# Nitridation of silicon with nitrogen loss in the film: limits and scaling

**Model.** A planar nitride film occupies $0<z<x(t)$, with $x(0)=0$. An NH-type species has concentration $C_0$ at the outer surface $z=0$, diffusivity $D$, and first-order loss constant $k$ to products that add no volume. Each particle reaching the absorbing silicon interface adds film volume $w$ there. With constant parameters,

$$C_t=DC_{zz}-kC,\qquad C(x,t)=0,\qquad \dot x=-wDC_z(x,t).$$

## 1. Dimensional analysis

Six quantities ($x,t,D,k,C_0,w$) and three dimensions (length, time, particle number) give three groups:

$$X=\frac xL,\qquad \theta=\frac t\tau,\qquad \varepsilon=wC_0,$$

where $L=\sqrt{D/k}$ and $\tau=1/(wkC_0)$. With $u=C/C_0$, $Z=z/L$ and $X'=dX/d\theta$,

$$\varepsilon u_\theta=u_{ZZ}-u,\qquad X'=-u_Z(X).$$

## 2. Growth law

Take a dilute species, $\varepsilon\ll1$. At zeroth order the profile is quasi-steady, $u_0=\sinh(X-Z)/\sinh X$, so $X'=1/\sinh X$. Integration gives $\cosh X=1+\theta$, or

$$\boxed{\cosh\frac xL=1+\frac{wDC_0t}{L^2}}$$

For the first correction put $u=u_0+\varepsilon u_1$. Then $u_{1,ZZ}-u_1=X'\sinh Z/\sinh^2X$, with $u_1=0$ at both ends. Multiplying by $\sinh Z$ and integrating by parts gives $u_{1,Z}(X)=X'g$, hence

$$X'\sinh X=1-\varepsilon g+O(\varepsilon^2),\qquad g=\frac{\int_0^X\sinh^2Z\,dZ}{\sinh^3X}.$$

Inserting $\cosh Z\ge1$ under the integral shows $g\le1/3$. To first order, the rate at a given thickness falls by at most the fraction $\varepsilon/3$.

## 3. Limits

**Small $\theta$ (small $t$, $k$, $C_0$ or $w$).** Inverting $\theta=X^2/2+X^4/24+\dots$ gives parabolic growth, with $k$ entering through the correction:

$$x=\sqrt{2wDC_0t}\left[1-\frac\theta{12}+O(\theta^2)\right].$$

**Large $\theta$ ($kt\gg1/\varepsilon$).** Expanding $X=\ln\left(1+\theta+\sqrt{\theta^2+2\theta}\right)$ gives logarithmic growth:

$$x=L\left[\ln2\theta+\frac1\theta+O(\theta^{-2})\right].$$

**Sensitivities.** The exponent $n=\partial\ln x/\partial\ln t$ is

$$n=\frac{\theta}{X\sinh X}=\frac{\tanh(X/2)}{X},$$

which tends to $1/2-\theta/12$ for small $\theta$ and to $1/\ln2\theta$ for large $\theta$. The exponents of $C_0$ and $w$ also equal $n$; that of $k$ is $n-1/2$. Since $\theta$ does not contain $D$, $x\propto\sqrt D$ in both regimes, and varying $D$ produces no crossover.

## 4. Crossovers

The interface flux divided by the entering flux is

$$\eta=\frac{1/\sinh X}{\coth X}=\frac1{1+\theta}.$$

Define the crossover by $\eta=1/2$. It lies at $wkC_0t=1$, where $X=\operatorname{arcosh}2$ = 1.32. The leading parabolic term is 5% too high at $\theta$ = 0.652; the leading logarithmic term is 5% too low at $\theta$ = 6.63.

Compared with the growth law $\cosh X=1+\theta$, plotted against scaled time for $\varepsilon\ll1$, the parabolic term $\sqrt{2\theta}$ is always too high and the logarithmic term $\ln2\theta$ always too low. The first merges with the growth law at small $\theta$ and the second at large $\theta$. At $\theta=1$, where the film reaches the crossover thickness $X$ = 1.32 (horizontal line), neither is within 5% of it.

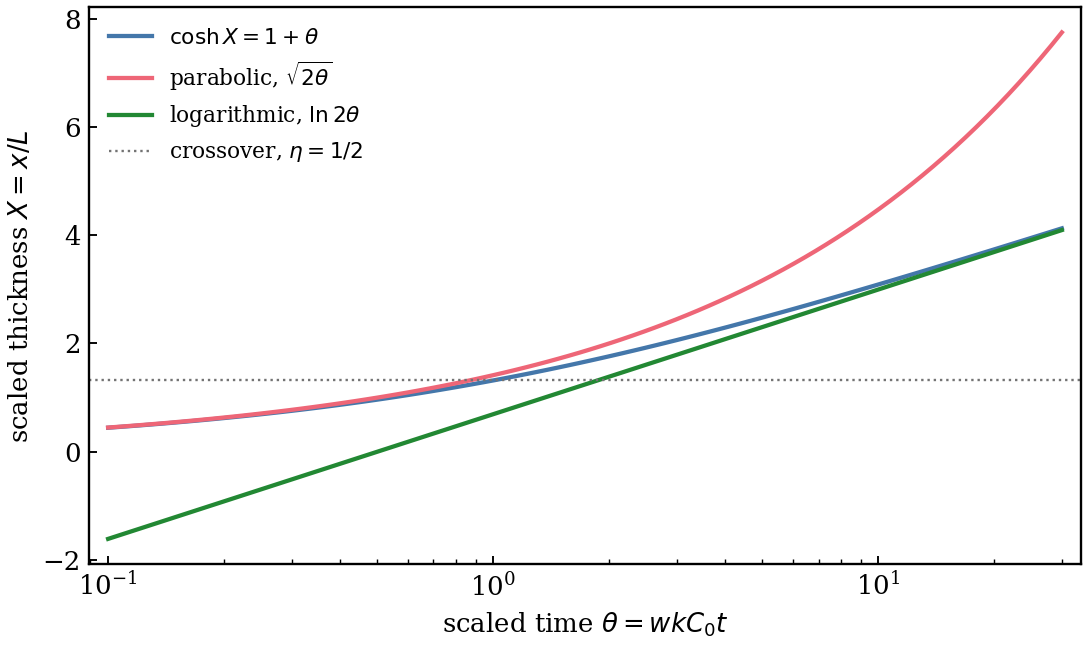

## 5. Numbers

For a model dense nitride in NH₃ at 1000 °C, assume $D$ = 10⁻¹² cm²/s, $k$ = 100 s⁻¹, $C_0$ = 10¹⁹ cm⁻³ and $w$ = 0.02 nm³. The model then has $L$ = 1 nm, $\tau$ = 50 s and $\varepsilon/3$ = 6.7 × 10⁻⁵.

| $t$ (s) | $\theta$ | $x$ (nm) | $L\sqrt{2\theta}$ (nm) | $L\ln2\theta$ (nm) | $\eta$ |
|---|---|---|---|---|---|
| 5 | 0.100 | 0.444 | 0.447 | negative | 0.909 |
| 50 | 1 | 1.32 | 1.41 | 0.693 | 0.500 |
| 600 | 12 | 3.26 | 4.90 | 3.18 | 0.0769 |
| 3600 | 72 | 4.98 | 12 | 4.97 | 0.0137 |

At 3600 s, $n$ = 0.198. Moving the crossover to this time requires either $k$ = 1.39 s⁻¹ or $C_0$ = 1.39 × 10¹⁷ cm⁻³.

Because $\cosh2X=2\cosh^2X-1$, doubling the thickness multiplies the time by $2(\theta+2)$. This factor is 4 in the parabolic limit and 148 for the film of the last row.